# Inverse bremsstrahlung in an exponential corona

A laser beam enters a plasma whose electron density rises exponentially towards the target. It turns back below or at the critical density, and collisions take energy from it on the way in and on the way out. For s-polarised light at incidence angle $\theta$ the absorbed fraction is

$$A = 1-\exp\!\left(-\frac{8}{3}\,\frac{\nu_c L}{c}\,\cos^3\theta\right).$$

Here $L$ is the density scale length and $\nu_c$ is the electron–ion momentum-loss rate at the critical density. The derivation has two parts. A ray integral gives the exponent and shows at which densities it is collected. A solution of the wave equation then confirms the exponent through the turning point, where the local ray absorption coefficient needs support.

## Premises and conventions

1. The plasma is planar. Its electron density is $n(x)=n_c\,e^{-x/L}$, and the laser comes from $x=+\infty$. The wave vector lies in the $xz$ plane, and $\theta$ is measured from the $x$ axis in vacuum.
2. Fields vary as $e^{-i\omega t}$. The vacuum wavenumber is $k_0=\omega/c$.
3. The critical density is $n_c=\varepsilon_0 m_e\omega^2/e^2$, at which the plasma frequency equals $\omega$.
4. Ions are at rest. Electrons respond linearly to the field and lose directed momentum at a rate $\nu$ that does not depend on the field.
5. Temperature and mean ion charge are uniform, and the Coulomb logarithm is treated as constant.
6. Collisions are weak: $\delta\equiv\nu_c/\omega\ll1$.
7. The profile is smooth on the scale of the wave: $k_0L\cos\theta\gg1$. At a fixed angle below grazing this is the condition that $L$ is much longer than the wavelength.

Two abbreviations are used throughout:

$$u=\frac{n}{n_c}=e^{-x/L},\qquad q=k_0L .$$

The momentum-loss rate of an electron is the ion density times an average over speeds that depends on temperature, ion charge and Coulomb logarithm. By premise 5 that average is the same everywhere, and the ion density is proportional to $n$. Hence

$$\nu(x)=\nu_c\,u .$$

## Step 1: permittivity with collisions

The directed electron velocity $\mathbf v$ obeys

$$m_e\dot{\mathbf v}=-e\mathbf E-m_e\nu\mathbf v .$$

With the time factor $e^{-i\omega t}$ this gives

$$\mathbf v=\frac{e\mathbf E}{i m_e(\omega+i\nu)} .$$

The current density is $\mathbf j=-ne\mathbf v$. The relative permittivity follows from $\varepsilon=1+i\sigma/(\varepsilon_0\omega)$ with $\mathbf j=\sigma\mathbf E$:

$$\varepsilon=1-\frac{ne^2}{\varepsilon_0m_e}\,\frac{1}{\omega(\omega+i\nu)}
=1-\frac{u}{1+i\delta u}.$$

To first order in $\delta$,

$$\varepsilon=1-u+i\delta u^2 .$$

The two powers of density in the loss term have separate origins. One counts the electrons that carry current, and the other counts the ions that scatter them.

## Step 2: absorption along a ray

In a locally uniform plasma the field varies along the ray as $e^{ik_0\sqrt{\varepsilon}\,s}$, where $s$ is the path length. The intensity is proportional to the squared field, so it decays at the rate

$$\kappa=2k_0\,\mathrm{Im}\sqrt\varepsilon .$$

Expansion of the root to first order in $\delta$ gives

$$\mathrm{Im}\sqrt{\varepsilon}=\frac{\delta u^2}{2\sqrt{1-u}},
\qquad
\kappa=\frac{\nu_c}{c}\,\frac{u^2}{\sqrt{1-u}} .$$

The plasma is uniform along $z$, so the wavevector component $k_0\sin\theta$ is conserved. At density $u$ the wavevector has length $k_0\sqrt{1-u}$, and its $x$ component has magnitude

$$k_x=k_0\sqrt{1-u-\sin^2\theta}=k_0\sqrt{\cos^2\theta-u}.$$

The ray turns where this vanishes, at $u=\cos^2\theta$. An element of path is related to its depth by

$$ds=\frac{k_0\sqrt{1-u}}{k_x}\,|dx|
=\sqrt{\frac{1-u}{\cos^2\theta-u}}\;|dx| .$$

The factor $\sqrt{1-u}$ cancels in the product:

$$\kappa\,ds=\frac{\nu_c}{c}\,\frac{u^2}{\sqrt{\cos^2\theta-u}}\,|dx| .$$

For the exponential profile $|dx|=L\,du/u$. The inward and outward paths contribute equally, so the total exponent is

$$\tau=\int\kappa\,ds
=\frac{2\nu_cL}{c}\int_0^{\cos^2\theta}\frac{u\,du}{\sqrt{\cos^2\theta-u}} .$$

Put $a=\cos^2\theta$ and $w=\sqrt{a-u}$. Then $u=a-w^2$, $du=-2w\,dw$, and

$$\int_0^a\frac{u\,du}{\sqrt{a-u}}
=2\int_0^{\sqrt a}(a-w^2)\,dw
=\frac43a^{3/2}.$$

The exponent is therefore

$$\tau=\frac83\,\frac{\nu_cL}{c}\,\cos^3\theta .$$

A fraction $e^{-\tau}$ of the incident power returns to vacuum, and $A=1-e^{-\tau}$.

The cube of the cosine can be traced through the integral. Lowering the turning density to $n_c\cos^2\theta$ supplies two powers of $\cos\theta$ from the factor $u$ and two from $du$. The inverse root removes one.

## Step 3: where the exponent is collected

Let $v=u/\cos^2\theta$ be the density divided by the turning density. The part of $\tau$ collected at densities below $v$, on both legs together, is the fraction

$$G(v)=\frac34\int_0^v\frac{v'\,dv'}{\sqrt{1-v'}}
=1-\frac{(2+v)\sqrt{1-v}}{2}.$$

Differentiation of the right side returns the integrand, and $G(0)=0$. The angle has dropped out.

Half of the exponent is collected when $(2+v)\sqrt{1-v}=1$. Squaring gives $v^3+3v^2-3=0$. With $y=v+1$ this becomes $y^3-3y-1=0$. Setting $y=2\cos\phi$ turns it into $2\cos3\phi=1$, and the root with $0<v<1$ is

$$v_{1/2}=2\cos\frac{\pi}{9}-1 .$$

Its value is 0.879. The distance from this density to the turning point is $L\ln(1/v_{1/2})$, which is 0.129 of a scale length. Half of the exponent thus comes from this layer next to the turning point, for every angle covered by the premises.

This result also shows why a wave calculation is needed. The layer contains the point where $k_x=0$, so the local wavelength along $x$ diverges there. At normal incidence the expansion of $\sqrt\varepsilon$ in $\delta$ breaks down at that point as well, because $1-u$ vanishes.

## Step 4: the wave equation for s polarisation

The field is

$$\mathbf E=\hat{\mathbf y}\,E(x)\,e^{ik_0z\sin\theta-i\omega t}.$$

It is perpendicular to the density gradient and does not vary along $y$, so $\nabla\cdot\mathbf E=0$. Maxwell's equations then reduce to $\nabla^2\mathbf E+k_0^2\varepsilon\mathbf E=0$, or

$$\frac{d^2E}{dx^2}+k_0^2\left(\cos^2\theta-u+i\delta u^2\right)E=0 .$$

Here the s polarisation is used: no field component drives charge separation along the gradient.

At large $x$ the solution is an incident wave plus a reflected one:

$$E\to e^{-ik_0x\cos\theta}+r\,e^{ik_0x\cos\theta}.$$

Deep in the plasma $E$ must vanish. Multiply the wave equation by $E^*$, take the imaginary part and integrate over all $x$:

$$1-|r|^2=\frac{k_0\delta}{\cos\theta}\int_{-\infty}^{\infty}u^2|E|^2\,dx .$$

The right side is the collisional loss, with the same factor $u^2$ as in Step 1. The absorbed fraction is therefore $A=1-|r|^2$.

## Step 5: solution of the wave equation

Use $u$ as the variable. Since $d/dx=-(u/L)\,d/du$, the equation becomes

$$\left(u\frac{d}{du}\right)^2E=\left(m^2+q^2u-i\delta q^2u^2\right)E,
\qquad m=i\mu,\quad \mu=q\cos\theta .$$

Define

$$s=2q\sqrt\delta\;e^{-i\pi/4},\qquad
\beta=\frac{q^2}{s}=\frac{q}{2\sqrt\delta}\;e^{i\pi/4},$$

so that $s^2/4=-i\delta q^2$. From here on $s$ denotes this constant. Insert $E=u^me^{-su/2}F(\zeta)$ with $\zeta=su$. The terms in $m^2$ and in $s^2u^2/4$ cancel, and a common factor $\zeta$ can be divided out:

$$\zeta F''+(1+2m-\zeta)F'-\left(\tfrac12+m+\beta\right)F=0 .$$

This is Kummer's equation. Its solution regular at $\zeta=0$ is the confluent hypergeometric function ${}_1F_1$. The original equation depends on $m$ through $m^2$, so the sign of $m$ may be reversed. Two independent solutions are

$$E_\pm=u^{\pm m}e^{-su/2}\;{}_1F_1\!\left(\tfrac12\pm m+\beta;\,1\pm2m;\,su\right).$$

For $u\to0$ they tend to $u^{\pm i\mu}=e^{\mp ik_0x\cos\theta}$. Thus $E_+$ is the incident wave, $E_-$ is the reflected wave, and $E=E_++rE_-$.

Deep in the plasma $u\to\infty$. Because $\arg s=-\pi/4$, the real part of $su$ is positive, and the standard asymptotic law applies:

$${}_1F_1(a;b;\zeta)\to\frac{\Gamma(b)}{\Gamma(a)}\,e^{\zeta}\zeta^{a-b}.$$

Both $E_+$ and $E_-$ then grow as $e^{su/2}$. Their growing parts must cancel in $E$, which fixes

$$r=-\frac{\Gamma(1+2m)}{\Gamma(1-2m)}\;
\frac{\Gamma(\frac12+\beta-m)}{\Gamma(\frac12+\beta+m)}\;s^{-2m}.$$

Now take the squared modulus. The first quotient has modulus 1, since its numerator and denominator are complex conjugates. The last factor has modulus $|e^{-2i\mu(\ln|s|-i\pi/4)}|=e^{-\pi\mu/2}$. Therefore

$$|r|^2=e^{-\pi\mu}\left|\frac{\Gamma(\frac12+\beta-i\mu)}{\Gamma(\frac12+\beta+i\mu)}\right|^2 .$$

No assumption about $L$ and the wavelength has entered this expression. It solves the wave equation with the permittivity $1-u+i\delta u^2$.

## Step 6: weak collisions

For small $\delta$ the modulus of $\beta$ is large, and Stirling's series can be used:

$$\ln\Gamma(\beta+h)\sim\left(\beta+h-\tfrac12\right)\ln\beta-\beta+\tfrac12\ln2\pi
+\sum_{k\ge2}\frac{(-1)^kB_k(h)}{k(k-1)\beta^{k-1}} .$$

Take $h=\frac12-m$ and subtract the series with $h=\frac12+m$. The Bernoulli polynomials $B_k(\frac12+m)$ are even in $m$ for even $k$ and odd for odd $k$. Terms with even $k$ cancel. With $B_3(\frac12+m)=m^3-m/4$ the difference is

$$-2m\ln\beta+\frac{m^3-m/4}{3\beta^2}+O(\beta^{-4}).$$

Consider the real parts.

- The first term is $-2i\mu(\ln|\beta|+i\pi/4)$, with real part $\pi\mu/2$. After doubling for the squared modulus it cancels the factor $e^{-\pi\mu}$.
- For the second term, $m^3-m/4=-i(\mu^3+\mu/4)$ and $\beta^2=iq^2/(4\delta)$. Its value is real:

$$\frac{m^3-m/4}{3\beta^2}=-\frac{4\delta}{3q^2}\left(\mu^3+\frac{\mu}{4}\right).$$

Doubling this and inserting $\mu=q\cos\theta$ gives, to first order in $\delta$,

$$\ln|r|^2=-\frac83\,\delta q\cos^3\theta\left[1+\frac{1}{(2k_0L\cos\theta)^2}\right].$$

Since $\delta q=(\nu_c/\omega)(\omega L/c)=\nu_cL/c$, the factor before the bracket is exactly the ray exponent $-\tau$. The bracket is the wave correction. It tends to 1 under premise 7, and

$$A=1-|r|^2=1-\exp\!\left(-\frac83\,\frac{\nu_cL}{c}\,\cos^3\theta\right).$$

The bracket also makes the smoothness condition definite. The quantity that must be large is $2k_0L\cos\theta$, so the required scale length grows as $1/\cos\theta$ towards grazing incidence.

## Numerical illustration: a gadolinium plasma

Consider a model gadolinium plasma for a source at 6.7 nm, driven by a laser of wavelength 1.064 µm. The scale length is assumed to be 10 µm, and the collision rate at critical density is assumed to be 5 × 10¹³ per second. Gadolinium enters through this assumed rate, so the results belong to the model.

The critical density is 9.85 × 10²⁰ per cm³. The two small parameters are

- collisions: $\delta=\nu_c/\omega=$ 0.0282;
- wave correction at 60°: $1/(2k_0L\cos\theta)^2=$ 2.87 × 10⁻⁴.

The combination $\nu_cL/c$ equals 1.67. The table lists the turning density, the exponent, the absorbed fraction from the final formula, and the absorbed fraction from the gamma-function expression of Step 5.

| $\theta$ | turning density (per cm³) | $\tau$ | $A=1-e^{-\tau}$ | $A$ from Step 5 |
|---|---|---|---|---|
| 0° | 9.85 × 10²⁰ | 4.45 | 0.988 | 0.988 |
| 45° | 4.92 × 10²⁰ | 1.57 | 0.792 | 0.792 |
| 60° | 2.46 × 10²⁰ | 0.556 | 0.426 | 0.427 |

The two absorbed fractions agree within one part in a thousand at each angle. At 45° the model corona absorbs 79.2 % of the laser power and reflects 20.8 %. Half of the exponent is collected within 1.29 µm of the turning point.

Step 6 ends with the absorbed fraction $A=1-e^{-\tau}$, plotted here against the angle of incidence for three scale lengths, with the collision rate at critical density held at 5 × 10¹³ per second. Absorption falls towards grazing incidence on every curve, and a longer scale length keeps it high out to larger angles.

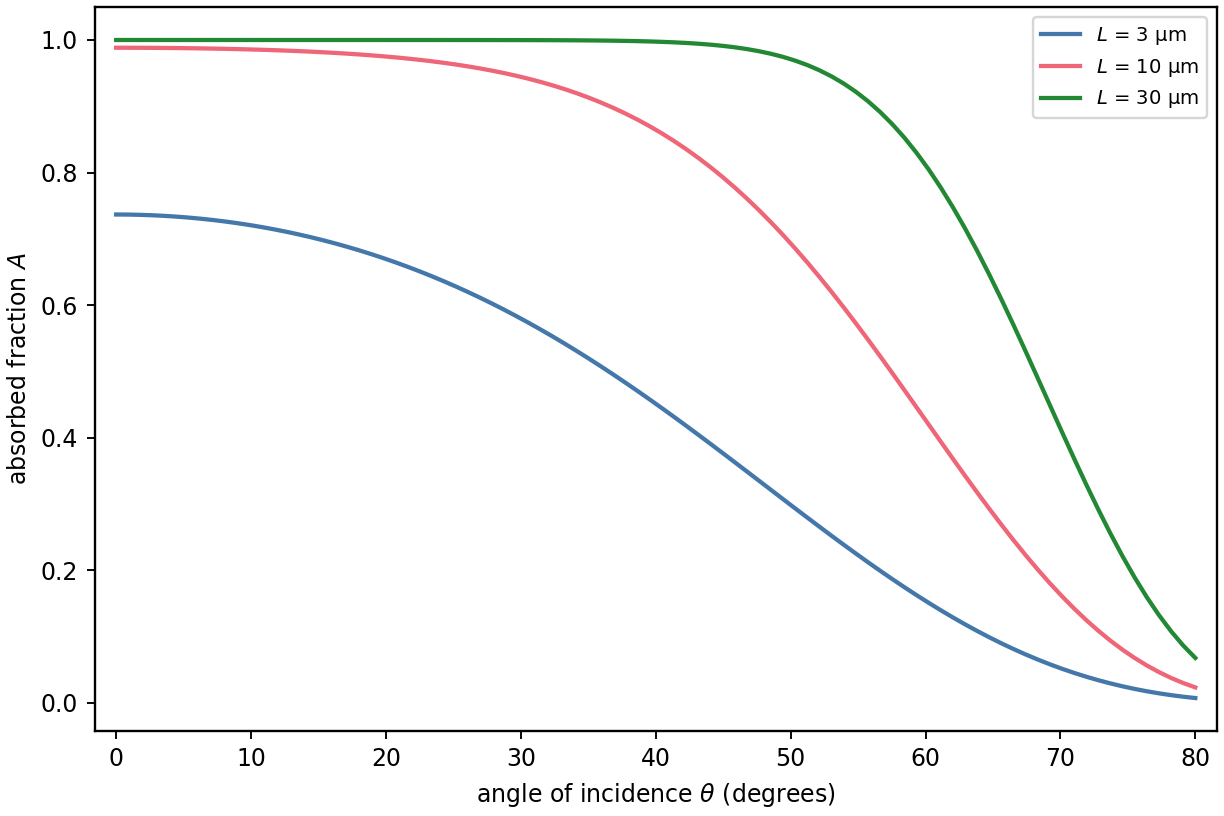

